# Higher roots of the coupled-cluster equations as state-specific excited states

The coupled-cluster (CC) amplitude equations are nonlinear, so they can have more than one solution. For two electrons in two orbitals of opposite mirror symmetry, the equations for the even states reduce to one quadratic equation, whose two roots describe the lowest even state (called the ground state below) and a doubly excited state. The second root is a *state-specific* description: the excited state has its own amplitude and is found without first solving for the ground state.

## 1. Premises

1. The nuclei are fixed, and the electronic Hamiltonian $H$ is real and independent of spin.
2. Two electrons occupy two fixed, real, orthonormal spatial orbitals: a bonding orbital $\phi_1$ ($\pi$) and an antibonding orbital $\phi_2$ ($\pi^*$).
3. A mirror reflection leaves $H$ unchanged. Under it $\phi_1$ is even and $\phi_2$ is odd. We seek the even states with zero spin projection.
4. The parameters $\Delta$ and $K$ defined below are positive.

Four Slater determinants have zero spin projection. The two with one electron in each orbital are odd under the reflection, so $H$ does not couple them to the even ones. The two even determinants are

$$
|0\rangle=a^\dagger_{1\uparrow}a^\dagger_{1\downarrow}|\mathrm{vac}\rangle,\qquad
|D\rangle=a^\dagger_{2\uparrow}a^\dagger_{2\downarrow}|\mathrm{vac}\rangle ,
$$

where $a^\dagger_{p\sigma}$ creates an electron of spin $\sigma$ in orbital $\phi_p$. These are the configurations $\pi^2$ and $\pi^{*2}$.

Write $h_{pp}$ for the one-electron energy of $\phi_p$, and $(pq|rs)$ for the Coulomb energy between the densities $\phi_p\phi_q$ and $\phi_r\phi_s$. The Slater–Condon rules give

$$
E_0=\langle 0|H|0\rangle=2h_{11}+(11|11),\qquad
E_D=\langle D|H|D\rangle=2h_{22}+(22|22),
$$

and the coupling $K=\langle D|H|0\rangle=(12|12)$. Define $2\Delta=E_D-E_0$. In the ordered basis $|0\rangle,|D\rangle$,

$$
H=\begin{pmatrix}E_0&K\\K&E_0+2\Delta\end{pmatrix}. \tag{1}
$$

## 2. The amplitude equation

CC theory writes the wavefunction as $e^T$ acting on a reference determinant, here $|0\rangle$. The cluster operator $T$ is a sum of excitation operators weighted by amplitudes. Single excitations are odd under the reflection and are excluded by premise 3, which leaves one double excitation:

$$
T=t\,\tau,\qquad \tau=a^\dagger_{2\uparrow}a^\dagger_{2\downarrow}a_{1\downarrow}a_{1\uparrow}.
$$

Since $\tau|0\rangle=|D\rangle$ and $\tau|D\rangle=0$, we have $\tau^2=0$. The exponential series therefore stops after its linear term:

$$
e^{\pm T}=\begin{pmatrix}1&0\\ \pm t&1\end{pmatrix},\qquad
|\Psi(t)\rangle=e^T|0\rangle=|0\rangle+t|D\rangle. \tag{2}
$$

Multiplying the Schrödinger equation $He^T|0\rangle=Ee^T|0\rangle$ from the left by $e^{-T}$ gives $\bar H|0\rangle=E|0\rangle$, with $\bar H=e^{-T}He^T$. The first matrix product is

$$
He^T=\begin{pmatrix}E_0+Kt&K\\K+(E_0+2\Delta)t&E_0+2\Delta\end{pmatrix}.
$$

The factor $e^{-T}$ subtracts $t$ times the first row from the second:

$$
\bar H=\begin{pmatrix}E_0+Kt&K\\K+2\Delta t-Kt^2&E_0+2\Delta-Kt\end{pmatrix}. \tag{3}
$$

The condition $\bar H|0\rangle=E|0\rangle$ says that the first column of this matrix is $(E,0)^{\mathsf T}$. Its two entries are the energy equation and the amplitude equation:

$$
E=E_0+Kt,\qquad f(t)\equiv K+2\Delta t-Kt^2=0. \tag{4}
$$

No step assumed that $E$ is the lowest eigenvalue. Because $e^T$ is invertible, each step can also be reversed, so every root of $f$ gives an eigenstate of (1).

## 3. The two roots and their states

Let $R=\sqrt{\Delta^2+K^2}$. The quadratic formula and the energy equation give

$$
t_\pm=\frac{\Delta\pm R}{K},\qquad E_\pm=E_0+\Delta\pm R. \tag{5}
$$

Throughout, the subscript $-$ labels the lower state and $+$ the upper state. Both energies satisfy the characteristic equation of (1), which is $(E-E_0-\Delta)^2=\Delta^2+K^2$.

The sum and product of the roots are

$$
t_-+t_+=\frac{2\Delta}{K},\qquad t_-t_+=\frac{\Delta^2-R^2}{K^2}=-1. \tag{6}
$$

The product expresses the orthogonality of the two states, because (2) gives $\langle\Psi(t_-)|\Psi(t_+)\rangle=1+t_-t_+=0$. Since $R>K$, we have $t_+>1$, and the product then requires $-1<t_-<0$.

After normalisation, the weight of $|D\rangle$ in a state is $P_D=t^2/(1+t^2)$. From (5) and $K^2=(R-\Delta)(R+\Delta)$,

$$
1+t_\pm^2=\frac{2R(R\pm\Delta)}{K^2},\qquad
P_D(t_\pm)=\frac12\left(1\pm\frac{\Delta}{R}\right). \tag{7}
$$

The lower root has more than half its weight on $\pi^2$ and is the ground state of (1). The higher root has more than half its weight on $\pi^{*2}$ and is the doubly excited state.

As $K\to0$ at fixed $\Delta$, the roots behave as $t_-\simeq-K/(2\Delta)$ and $t_+\simeq2\Delta/K$. The higher root diverges because (2) fixes the coefficient of $|0\rangle$ at one, while the weight of $|0\rangle$ in the excited state tends to zero.

## 4. The Jacobian is an energy difference

The Jacobian is the derivative of the amplitude equation with respect to the amplitude:

$$
J(t)=f'(t)=2\Delta-2Kt,\qquad J(t_-)=+2R,\qquad J(t_+)=-2R. \tag{8}
$$

The difference between the lower and upper diagonal entries of (3) is also $2\Delta-2Kt$. At a root the lower left entry vanishes, so

$$
\bar H=\begin{pmatrix}E&K\\0&E+J\end{pmatrix}.
$$

A triangular matrix has its eigenvalues on the diagonal, and a similarity transformation preserves eigenvalues. Hence $E+J$ is the energy of the other state.

At the ground-state root, $J$ is the excitation energy $E_+-E_-=2R$. At the higher root, $J$ is the de-excitation energy $-2R$. The sign of the Jacobian thus identifies which state a converged calculation has reached.

## 5. Which root an iteration finds

**Newton's method.** The update is $t_{n+1}=t_n-f(t_n)/J(t_n)$. Inserting (4) and (8) gives

$$
t_{n+1}=\frac{t_n^2+1}{2(t_n-\Delta/K)}. \tag{9}
$$

Subtract either root from both sides and use $t_\pm^2=1+2\Delta t_\pm/K$, which follows from (4). The numerator becomes a perfect square:

$$
t_{n+1}-t_\pm=\frac{(t_n-t_\pm)^2}{2(t_n-\Delta/K)}.
$$

The ratio $w_n=(t_n-t_-)/(t_n-t_+)$ therefore obeys $w_{n+1}=w_n^2$. It tends to zero if $|w_0|<1$ and grows without bound if $|w_0|>1$, so the iteration converges to the root nearer its real starting value.

By (6), the midpoint of the roots is $\Delta/K$, where $J=0$ and the step is undefined. A start below $\Delta/K$ leads to the ground state, and a start above it leads to the excited state. In particular, the start $t_0=0$ leads to the ground state.

**A fixed denominator.** Freezing the Jacobian at $J(0)=2\Delta$ gives the simpler update

$$
t_{n+1}=t_n-\frac{f(t_n)}{2\Delta}=\frac{K}{2\Delta}\left(t_n^2-1\right).
$$

To first order in the distance from a root, each step multiplies that distance by the derivative of the right-hand side:

$$
\mu_\pm=\frac{Kt_\pm}{\Delta}=1\pm\frac{R}{\Delta}. \tag{10}
$$

The ground-state root attracts nearby iterates when $|\mu_-|<1$, that is, when $K<\sqrt3\,\Delta$. The higher root repels them for all positive $K$ and $\Delta$, since $\mu_+>2$.

## 6. The excited determinant as reference

Now take $|D\rangle$ as the reference, with the cluster operator $s\,\tau^\dagger$. The wavefunction is $e^{s\tau^\dagger}|D\rangle=|D\rangle+s|0\rangle$.

Exchanging the two determinants replaces $E_0$ by $E_D$ and $\Delta$ by $-\Delta$, and leaves $K$ unchanged. Equation (4) becomes

$$
E=E_D+Ks,\qquad g(s)\equiv K-2\Delta s-Ks^2=0. \tag{11}
$$

Substituting $s=1/t$ gives

$$
g(1/t)=\frac{Kt^2-2\Delta t-K}{t^2}=-\frac{f(t)}{t^2}.
$$

Neither root of $f$ is zero, so the roots of $g$ are their reciprocals. With (6),

$$
s_\pm=\frac1{t_\pm}=-t_\mp. \tag{12}
$$

The identity $|D\rangle+t^{-1}|0\rangle=t^{-1}\big(|0\rangle+t|D\rangle\big)$ shows that $s_\pm$ and $t_\pm$ describe the same state with different normalisations. For the excited state,

$$
s_+=\frac{R-\Delta}{K},\qquad E_D+Ks_+=E_+,\qquad g'(s_+)=-2\Delta-2Ks_+=-2R.
$$

The energy and the Jacobian are unchanged, but the amplitude now lies between zero and one.

Since $g(s)=f(-s)$, both iterations of Section 5 carry over with $t_n$ replaced by $-s_n$. Newton's method started at $s_0=0$ therefore converges to $-t_-=s_+$, the excited state. The fixed-denominator update, now with $g'(0)=-2\Delta$, has the multiplier $1-R/\Delta$ at $s_+$. With this reference, the excited state attracts nearby iterates when $K<\sqrt3\,\Delta$.

Compared with reference $\pi^2$, reference $\pi^{*2}$ lowers the size of the fixed-denominator multiplier at the excited state by 2, from $1+R/\Delta$ to $|1-R/\Delta|$. The figure shows both against $K/\Delta$, the only parameter on which they depend. The upper curve always lies above one, so the root repels, while the lower curve starts from zero and stays below one, where the root attracts, until $K=\sqrt3\,\Delta$.

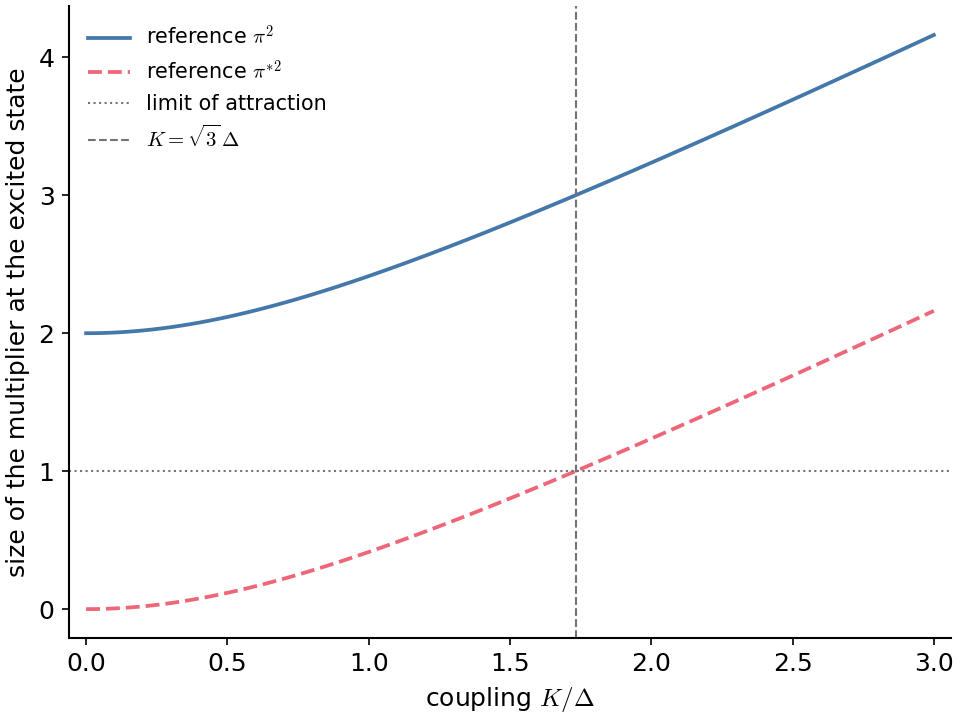

## 7. Numerical illustration: $\pi^2\to\pi^{*2}$ in a model dimer

Consider an ethylene-type $\pi$ bond, taken here as a model of a symmetric dimer on a silicon surface. Two equivalent atoms, exchanged by the mirror, carry orthonormal orbitals $\chi_A$ and $\chi_B$, and $\phi_{1,2}=(\chi_A\pm\chi_B)/\sqrt2$. The site energy is the zero of energy.

The model has three assumed parameters, so the numbers below belong to the model and not to a real surface or molecule:

- The hopping matrix element is $-\beta$, with $\beta$ = 0.4 eV.
- The repulsion of two electrons on one atom is $U$ = 3 eV.
- The repulsion of two electrons on different atoms is $V$ = 2 eV.

Coulomb integrals containing the product $\chi_A\chi_B$ are set to zero. Inside the integrals, both $\phi_1^2$ and $\phi_2^2$ then reduce to $(\chi_A^2+\chi_B^2)/2$, while $\phi_1\phi_2=(\chi_A^2-\chi_B^2)/2$. With $h_{11}=-\beta$ and $h_{22}=\beta$, this gives

$$
E_0=-2\beta+\frac{U+V}{2},\qquad \Delta=2\beta,\qquad K=\frac{U-V}{2}.
$$

The values are $E_0$ = 1.70 eV, $\Delta$ = 0.800 eV and $K$ = 0.500 eV, so $R$ = 0.9434 eV. Equations (5), (7), (8) and (12) give the two solutions.

| Quantity | Ground state | Doubly excited state |
|---|---|---|
| Amplitude $t$, reference $\pi^2$ | -0.2868 | 3.4868 |
| Amplitude $s$, reference $\pi^{*2}$ | -3.4868 | 0.2868 |
| Energy (eV) | 1.5566 | 3.4434 |
| Jacobian (eV) | 1.8868 | -1.8868 |
| Weight of $\pi^{*2}$ | 0.0760 | 0.9240 |

For Newton's method with reference $\pi^2$, the dividing point is $\Delta/K$ = 1.60. The next table follows one start below it, one start above it, and a start from zero with reference $\pi^{*2}$.

| Step $n$ | $t_n$, start below | $t_n$, start above | $s_n$ | $E_D+Ks_n$ (eV) |
|---|---|---|---|---|
| 0 | 0 | 3 | 0 | 3.3000 |
| 1 | -0.3125 | 3.5714 | 0.3125 | 3.4562 |
| 2 | -0.2870 | 3.4886 | 0.2870 | 3.4435 |
| 3 | -0.2868 | 3.4868 | 0.2868 | 3.4434 |

The first run reaches the ground state, and the other two reach the excited state. For the fixed-denominator update, the multiplier at the excited state is 2.18 with reference $\pi^2$, which repels, and −0.179 with reference $\pi^{*2}$, which attracts.

The model's $\pi^2\to\pi^{*2}$ excitation energy is $E_+-E_-$ = 1.8868 eV, equal to the Jacobian at the ground-state root and to minus the Jacobian at the higher root.